# How is the discrete Hirsch transformation derived in the spin and charge channels?

## Question

I want to set up determinant quantum Monte Carlo for lithium atoms in a two-dimensional optical lattice, described by the attractive Hubbard model with $U=-4t$. My starting point is the decoupling formula for a repulsive interaction,

$$e^{-\Delta\tau U(n_\uparrow-\frac12)(n_\downarrow-\frac12)}=\tfrac12\,e^{-\Delta\tau U/4}\sum_{s=\pm1}e^{\lambda s(n_\uparrow-n_\downarrow)},\qquad \cosh\lambda=e^{\Delta\tau U/2}.$$

Why does a field with two values suffice at finite $\Delta\tau$, and what fixes $\lambda$ and the prefactor? What replaces the formula for $U<0$, and why does a coupling to the charge need an imaginary constant when $U>0$? Finally, how do the fields lead to determinants, and are the weights non-negative in my case?

## Answer

Two values suffice because the spin and charge operators of one site each have the eigenvalues $0,\pm1$, and the interaction is a linear function of the square of either. Matching the two sides then imposes two conditions, one on the prefactor and one on the coupling.

### 1. Premises and conventions

The lattice has a finite number $N$ of sites. Each site $j$ carries one orbital for each of two fermion species $\sigma=\uparrow,\downarrow$, whose operators obey the canonical anticommutation relations. The number operators $n_{j\sigma}=c^\dagger_{j\sigma}c_{j\sigma}$ therefore commute with one another and satisfy $n_{j\sigma}^2=n_{j\sigma}$.

The Hamiltonian, with the chemical potential $\mu$ included, is $H=K+V$, where

$$K=\sum_{\sigma}\sum_{j,j'}c^\dagger_{j\sigma}k_{jj'}c_{j'\sigma},\qquad V=U\sum_j\left(n_{j\uparrow}-\tfrac12\right)\left(n_{j\downarrow}-\tfrac12\right).\tag{1}$$

The matrix $k$ is real, symmetric and the same for both species. Its entries are $-t$ between nearest neighbours, $-\mu$ on the diagonal and zero otherwise. Multiplying out $V$ shows that the same model written with $Un_{j\uparrow}n_{j\downarrow}$ has the chemical potential $\mu+U/2$ and differs by a constant.

Divide $\beta=1/(k_BT)$ into $L$ slices of length $\Delta\tau=\beta/L$, so that $\Delta\tau$ is an inverse energy. Take $U\neq0$ and define the dimensionless numbers $a=\Delta\tau U$ and $b=|a|$. The Fock space has finite dimension, so the Lie–Trotter product formula gives

$$Z=\operatorname{Tr}e^{-\beta H}=\lim_{L\to\infty}Z_L,\qquad Z_L=\operatorname{Tr}\left[\left(e^{-\Delta\tau K}e^{-\Delta\tau V}\right)^L\right].\tag{2}$$

We shall rewrite $Z_L$ at fixed $L$. The terms of $V$ commute, so $e^{-\Delta\tau V}$ is a product of one-site factors. It is enough to decouple one of them, and the site index is dropped until section 7.

### 2. The algebra of one site

Define the spin operator $m$, the charge operator $q$ and the interaction operator $v$ by

$$m=n_\uparrow-n_\downarrow,\qquad q=n_\uparrow+n_\downarrow-1,\qquad v=\left(n_\uparrow-\tfrac12\right)\left(n_\downarrow-\tfrac12\right).$$

All three are diagonal in the occupation basis, with these eigenvalues:

| State | $m$ | $q$ | $v$ |
|---|---|---|---|
| empty | $0$ | $-1$ | $+1/4$ |
| one $\uparrow$ | $+1$ | $0$ | $-1/4$ |
| one $\downarrow$ | $-1$ | $0$ | $-1/4$ |
| doubly occupied | $0$ | $+1$ | $+1/4$ |

The table shows that $m^3=m$ and $q^3=q$. Squaring the definitions and using $n_\sigma^2=n_\sigma$ gives

$$m^2=n_\uparrow+n_\downarrow-2n_\uparrow n_\downarrow,\qquad q^2=1-n_\uparrow-n_\downarrow+2n_\uparrow n_\downarrow=1-m^2.$$

Thus $m^2$ projects on the singly occupied states, and $q^2$ projects on the empty and doubly occupied states. Comparison with $v=n_\uparrow n_\downarrow-\frac12(n_\uparrow+n_\downarrow)+\frac14$ gives two ways of writing the interaction as a square:

$$v=\tfrac14-\tfrac12m^2=\tfrac12q^2-\tfrac14.\tag{3}$$

The constants commute with everything and can be taken out of the exponential:

$$e^{-av}=e^{-a/4}\,e^{+am^2/2}=e^{+a/4}\,e^{-aq^2/2}.\tag{4}$$

The first form defines the spin channel and the second the charge channel. The squares enter the two exponents with opposite signs.

### 3. One identity for both channels

Let $X$ be an operator with $X^3=X$, and put $P=X^2$. Then $P^2=X^4=X^2=P$, so every positive power of $P$ equals $P$. For a real number $y$ the exponential series becomes

$$e^{yX^2}=1+\sum_{p=1}^\infty\frac{y^p}{p!}\,P=1+\left(e^y-1\right)P.\tag{5}$$

Now introduce an Ising variable $s=\pm1$ and a complex constant $\gamma$. Averaging $e^{\gamma sX}$ over $s$ cancels the odd powers of $X$. Each even power $X^{2p}$ with $p\ge1$ equals $P$, so

$$\frac12\sum_{s=\pm1}e^{\gamma sX}=1+\sum_{p=1}^\infty\frac{\gamma^{2p}}{(2p)!}\,P=1+(\cosh\gamma-1)P.\tag{6}$$

The right-hand sides of (5) and (6) agree when their coefficients of $P$ agree. Hence

$$e^{yX^2}=\frac12\sum_{s=\pm1}e^{\gamma sX}\qquad\text{if}\qquad\cosh\gamma=e^y.\tag{7}$$

Both series have been summed to all orders, so (7) holds for $y$ of any size.

For $y>0$ we have $e^y>1$, and the condition has a real positive solution $\gamma=\lambda$. For $y<0$ we have $0<e^y<1$. Since $\cosh(\mathrm i\alpha)=\cos\alpha$, the condition is then solved by $\gamma=\mathrm i\alpha$ with $0<\alpha<\pi/2$. Reversing the sign of $\gamma$ amounts to relabelling $s\to-s$ and leaves the sum unchanged.

### 4. The four transformations

Apply (7) to the first form in (4) with $X=m$ and $y=a/2$, and to the second with $X=q$ and $y=-a/2$. For either sign of $U$,

$$e^{-av}=\tfrac12\,e^{-a/4}\sum_s e^{\gamma sm},\qquad\cosh\gamma=e^{a/2},\tag{8}$$

$$e^{-av}=\tfrac12\,e^{+a/4}\sum_s e^{\gamma sq},\qquad\cosh\gamma=e^{-a/2}.\tag{9}$$

To separate the real from the imaginary cases, define $\lambda>0$ and $0<\alpha<\pi/2$ by

$$\boxed{\cosh\lambda=e^{\Delta\tau|U|/2},\qquad\cos\alpha=e^{-\Delta\tau|U|/2}.}\tag{10}$$

**Repulsive interaction, $U>0$.** Here $a=b$, so the coupling is real in (8) and imaginary in (9):

$$\boxed{e^{-\Delta\tau Uv}=\tfrac12\,e^{-\Delta\tau U/4}\sum_{s=\pm1}e^{\lambda s(n_\uparrow-n_\downarrow)}}\tag{11}$$

$$\boxed{e^{-\Delta\tau Uv}=\tfrac12\,e^{+\Delta\tau U/4}\sum_{s=\pm1}e^{\mathrm i\alpha s(n_\uparrow+n_\downarrow-1)}}\tag{12}$$

**Attractive interaction, $U<0$.** Here $a=-b$, so the coupling is real in (9) and imaginary in (8):

$$\boxed{e^{-\Delta\tau Uv}=\tfrac12\,e^{-\Delta\tau|U|/4}\sum_{s=\pm1}e^{\lambda s(n_\uparrow+n_\downarrow-1)}}\tag{13}$$

$$\boxed{e^{-\Delta\tau Uv}=\tfrac12\,e^{+\Delta\tau|U|/4}\sum_{s=\pm1}e^{\mathrm i\alpha s(n_\uparrow-n_\downarrow)}}\tag{14}$$

Equation (11) is the formula in your question, and (13) is its counterpart with a real coupling for attraction. On a singly occupied site $q=0$, and the right-hand side of (13) is $e^{-b/4}$. On an empty or doubly occupied site $q=\pm1$, and it is $e^{-b/4}\cosh\lambda=e^{+b/4}$. These are the eigenvalues of $e^{bv}$ according to the table.

The two pairs of formulas are related by a particle–hole transformation of one species. The replacement $n_\downarrow\to1-n_\downarrow$ exchanges $m$ and $q$ and sends $v$ to $-v$. It therefore turns (11) into (13) and (12) into (14), at the same $|U|$.

### 5. Why the imaginary coupling is needed

Suppose we try a more general field $\phi$, with any normalised distribution of non-negative weights, and demand

$$e^{yX^2}=C'\left\langle e^{\phi X}\right\rangle,$$

where $X$ is $m$ or $q$ and the brackets denote the average over $\phi$. The eigenvalue $X=0$ forces $C'=1$. The eigenvalues $X=\pm1$ then require $\langle e^{\pm\phi}\rangle=e^y$. Half the sum and half the difference of these two conditions are

$$\langle\cosh\phi\rangle=e^y,\qquad\langle\sinh\phi\rangle=0.\tag{15}$$

For real $\phi$ we have $\cosh\phi\ge1$, so (15) requires $y\ge0$. The charge channel with $U>0$ has $y=-b/2<0$, and so does the spin channel with $U<0$. In these two cases no real field with non-negative weights, discrete or continuous, gives a decoupling of this form.

Equation (15) also fixes the weights of a two-valued field. If $\phi=\pm\gamma$ with probabilities $p_\pm$, it reads $\cosh\gamma=e^y$ and $(p_+-p_-)\sinh\gamma=0$. A vanishing $\sinh\gamma$ would imply $\cosh\gamma=\pm1$, which differs from $e^y$ for real $y\ne0$. Hence $p_+=p_-=1/2$.

### 6. Dependence on the time step

Insert (10) into the half-angle formulas $\tanh^2(\lambda/2)=(\cosh\lambda-1)/(\cosh\lambda+1)$ and $\tan^2(\alpha/2)=(1-\cos\alpha)/(1+\cos\alpha)$. Both right-hand sides become $(e^{b/2}-1)/(e^{b/2}+1)$, so

$$\tanh^2\frac\lambda2=\tan^2\frac\alpha2=\tanh\frac b4.$$

For small $b$, take the logarithm of (10) and expand:

$$\frac b2=\frac{\lambda^2}2-\frac{\lambda^4}{12}+O(\lambda^6),\qquad\frac b2=\frac{\alpha^2}2+\frac{\alpha^4}{12}+O(\alpha^6).$$

Substituting the leading solutions $\lambda^2=b$ and $\alpha^2=b$ into the quartic terms gives

$$\lambda^2=b+\frac{b^2}6+O(b^3),\qquad\alpha^2=b-\frac{b^2}6+O(b^3).$$

Both couplings thus vanish as $\sqrt{\Delta\tau|U|}$ when $\Delta\tau\to0$.

The leading term $\sqrt b$ of this expansion is compared in the figure with the exact couplings (10), plotted against $b=\Delta\tau|U|$. The three curves merge at small $b$; at larger $b$, $\lambda$ lies above $\sqrt b$ and keeps growing, while $\alpha$ lies below it and stays under $\pi/2$. The vertical line marks $b=$ 1, the value for the lithium example in section 9, where $\lambda=$ 1.085 and $\alpha=$ 0.9191 already differ visibly from $\sqrt b$.

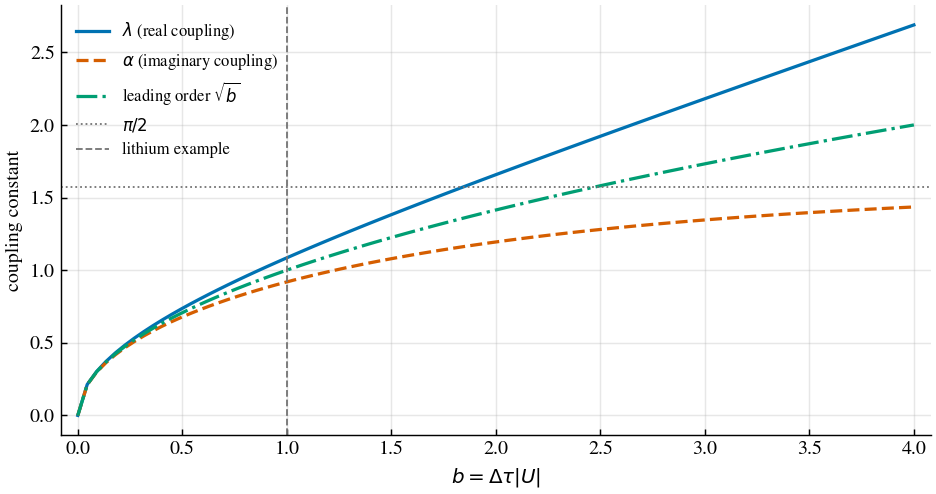

### 7. From the fields to determinants

Each of (11)–(14) has the form $(C/2)\sum_se^{\gamma sX}$, with $C=e^{-b/4}$ for $\gamma=\lambda$ and $C=e^{+b/4}$ for $\gamma=\mathrm i\alpha$. Use the chosen form on every site $j$ and slice $l$, with an independent variable $s_{jl}$ each time. Equation (2) becomes

$$Z_L=\left(\frac C2\right)^{NL}\sum_{\{s\}}W(s),\qquad W(s)=\operatorname{Tr}\prod_{l=1}^L\left[e^{-\Delta\tau K}\,e^{\gamma\sum_js_{jl}X_j}\right],\tag{16}$$

with the factors ordered from left to right by increasing $l$. Every exponent is now bilinear in the fermion operators, apart from a constant in the charge channel. Bilinears of different species commute, so the trace factorises into one trace for each species.

To evaluate such a trace, let $\hat f=\sum_{j,j'}c_j^\dagger f_{jj'}c_{j'}$ for an arbitrary complex matrix $f$. The anticommutation relations give $[\hat f,c_j^\dagger]=\sum_{j'}c_{j'}^\dagger f_{j'j}$. Summing the series of nested commutators yields

$$e^{\hat f}c_j^\dagger e^{-\hat f}=\sum_{j'}c_{j'}^\dagger\left(e^f\right)_{j'j}.$$

Each $e^{\hat f}$ also leaves the vacuum unchanged. A product $e^{\hat f_1}e^{\hat f_2}\cdots$ therefore acts on an occupation state by transforming each creation operator with the matrix $M=e^{f_1}e^{f_2}\cdots$.

Take the state in which a set $A$ of sites is occupied. By antisymmetry, the diagonal matrix element of the product in this state is the principal minor $\det M_{AA}$, formed from the rows and columns in $A$. The empty set contributes 1. Expanding $\det(1+M)$ by linearity in each column produces each principal minor once, so

$$\operatorname{Tr}\left(e^{\hat f_1}e^{\hat f_2}\cdots\right)=\sum_A\det M_{AA}=\det(1+M).\tag{17}$$

For a given field configuration define

$$B=e^{-\Delta\tau k},\qquad S_l=\operatorname{diag}(s_{1l},\dots,s_{Nl}),\qquad J=\sum_{j,l}s_{jl},$$

$$M(\gamma)=\prod_{l=1}^LBe^{\gamma S_l},\qquad D(\gamma)=\det\left[1+M(\gamma)\right].$$

In the spin channel the two species couple to the field with opposite signs. In the charge channel they couple with the same sign, and the $-1$ in $q$ supplies the scalar factor $e^{-\gamma J}$. Equations (16) and (17) give

$$W_{\rm spin}=D(\gamma)\,D(-\gamma),\qquad W_{\rm charge}=e^{-\gamma J}\,D(\gamma)^2.\tag{18}$$

The factor $e^{-\gamma J}$ depends on the configuration, so it is part of the weight and enters the ratio of the weights of two configurations.

### 8. The sign of the weights

**Attraction.** In the charge channel $\gamma=\lambda$, and all matrices in $D(\lambda)$ are real. In the spin channel $\gamma=\mathrm i\alpha$, and because $B$ is real, $D(-\mathrm i\alpha)$ is the complex conjugate of $D(\mathrm i\alpha)$. Hence

$$W_{\rm charge}=e^{-\lambda J}D(\lambda)^2\ge0,\qquad W_{\rm spin}=|D(\mathrm i\alpha)|^2\ge0.$$

Both channels thus give non-negative weights in your case, for any $\mu$, $L$ and lattice. The premise used is that the two species share the same real matrix $k$, including the same chemical potential.

**Repulsion.** Add the premises that $\mu=0$ and that the lattice is bipartite, with hopping between its two sublattices. Let $R$ be the diagonal matrix with $+1$ on one sublattice and $-1$ on the other. Then $RkR=-k$, so $RBR=B^{-1}$, while $R$ commutes with each $S_l$. Since $B$ and $S_l$ are symmetric,

$$R\,M(-\gamma)\,R=\prod_{l=1}^LB^{-1}e^{-\gamma S_l}=\left[M(\gamma)^{-1}\right]^{\mathsf T}.$$

It follows that $D(-\gamma)=\det[1+M(\gamma)^{-1}]=D(\gamma)/\det M(\gamma)$. The trace of $k$ vanishes, so $\det B=1$ and $\det M(\gamma)=e^{\gamma J}$. Therefore

$$D(-\gamma)=e^{-\gamma J}D(\gamma).\tag{19}$$

The two expressions in (18) are then the same function of $\gamma$. For $U>0$ this gives $W_{\rm spin}=e^{-\lambda J}D(\lambda)^2\ge0$ and $W_{\rm charge}=|D(\mathrm i\alpha)|^2\ge0$.

For $\mu\ne0$ the repulsive charge-channel weight can be complex. One site with one slice and $z=e^{\beta\mu}$ has $W_{\rm charge}=e^{-\mathrm i\alpha s}(1+ze^{\mathrm i\alpha s})^2$. Its imaginary part is $s(z^2-1)\sin\alpha$, which is nonzero for $z\ne1$.

### 9. Numerical illustration: lithium atoms at $U=-4t$

Model the atoms as the fermions of (1) on a square optical lattice, with two internal states as $\uparrow$ and $\downarrow$. Assume a hopping energy $t/h=$ 1 kHz, where $h$ is Planck's constant, and a time step $x=\Delta\tau\,t=$ 0.25. The numbers below belong to this model.

With $U=-4t$ we have $b=$ 1, and (10) gives:

- in the charge channel (13), $\lambda=$ 1.085 and $C=$ 0.7788;
- in the spin channel (14), $\alpha=$ 0.9191 and $C=$ 1.284.

In the charge channel the field multiplies each column of $B$ by $e^{\lambda}=$ 2.960 or $e^{-\lambda}=$ 0.3379. During one slice it acts as a site energy $\mp\lambda/\Delta\tau$, common to both species, whose magnitude divided by $h$ is 4.34 kHz.

To carry out the whole field sum, take one isolated plaquette of four sites with $\mu=0$ and $L=1$. Then $\beta=\Delta\tau$, which corresponds to $T=$ 192 nK, and the quantity to compute is $Z_1$ of (2).

Number the sites around the square and let $G$ be its adjacency matrix, so that $B=e^{xG}$. Since $G^3=4G$, the exponential series sums to

$$B=1+\tfrac12\sinh(2x)\,G+\tfrac14\left[\cosh(2x)-1\right]G^2.$$

Its entries are $\cosh^2x$ on the diagonal, $\sinh x\cosh x$ between neighbours and $\sinh^2x$ between opposite corners. The principal minors $p_A=\det B_{AA}$ are:

- 1 for the empty set and the full set;
- $u=\cosh^2x$ for one site, two adjacent sites or three sites;
- $w=\cosh2x$ for two opposite sites.

The three-site value follows from Jacobi's theorem on complementary minors, because $\det B=1$ and $B^{-1}$ has the same diagonal as $B$.

The plaquette is bipartite, so (18) and (19) give $W=g^2$ in both channels, with $g=e^{-\gamma J/2}D(\gamma)$. By (17),

$$g=\sum_Ap_A\exp\left[\frac\gamma2\left(\sum_{j\in A}s_j-\sum_{j\notin A}s_j\right)\right].$$

Pairing each set with its complement turns the exponentials into hyperbolic cosines. Up to rotations and an overall sign reversal there are four field patterns:

$$\begin{aligned}
g_{++++}&=2\cosh2\gamma+8u\cosh\gamma+4u+2w,\\
g_{+++-}&=(2+4u+2w)\cosh\gamma+6u+2u\cosh2\gamma,\\
g_{++--}&=2+8u\cosh\gamma+2u(1+\cosh2\gamma)+2w,\\
g_{+-+-}&=2+8u\cosh\gamma+4u+2w\cosh2\gamma.
\end{aligned}$$

Put $\chi=\cosh\gamma$, and use $\cosh2\gamma=2\chi^2-1$ and $w=2u-1$. The four expressions reduce to

$$g_r=4(1+\chi)\left\{1+\chi+(u-1)\left[2+\tfrac r2(\chi-1)\right]\right\},$$

where $r$ counts the bonds whose two fields differ. With $\chi=e^{b/2}$ in the charge channel and $\chi=e^{-b/2}$ in the spin channel, the weights are:

| $r$ | Configurations | $W_{\rm charge}$ | $W_{\rm spin}$ |
|---|---|---|---|
| 0 | 2 | 865.25 | 124.19 |
| 2 | 12 | 891.24 | 120.62 |
| 4 | 2 | 917.62 | 117.10 |

All are positive, and (16) becomes

$$Z_1=\left(\frac C2\right)^4\left(2g_0^2+12g_2^2+2g_4^2\right).$$

This gives 327.89 in the charge channel and 327.89 in the spin channel.

The same trace can be taken in the occupation basis without auxiliary fields. Let the two species occupy the sets $A$ and $A'$, and let $d$ be the number of singly occupied sites. The diagonal element of $e^{-\Delta\tau K}$ is $p_Ap_{A'}$, and the table in section 2 gives $\sum_jv_j=1-d/2$. Hence

$$Z_1=\sum_{A,A'}p_A\,p_{A'}\,e^{b(1-d/2)}.$$

The sum over these $16\times16$ states is 327.89, equal to the field sum in each channel.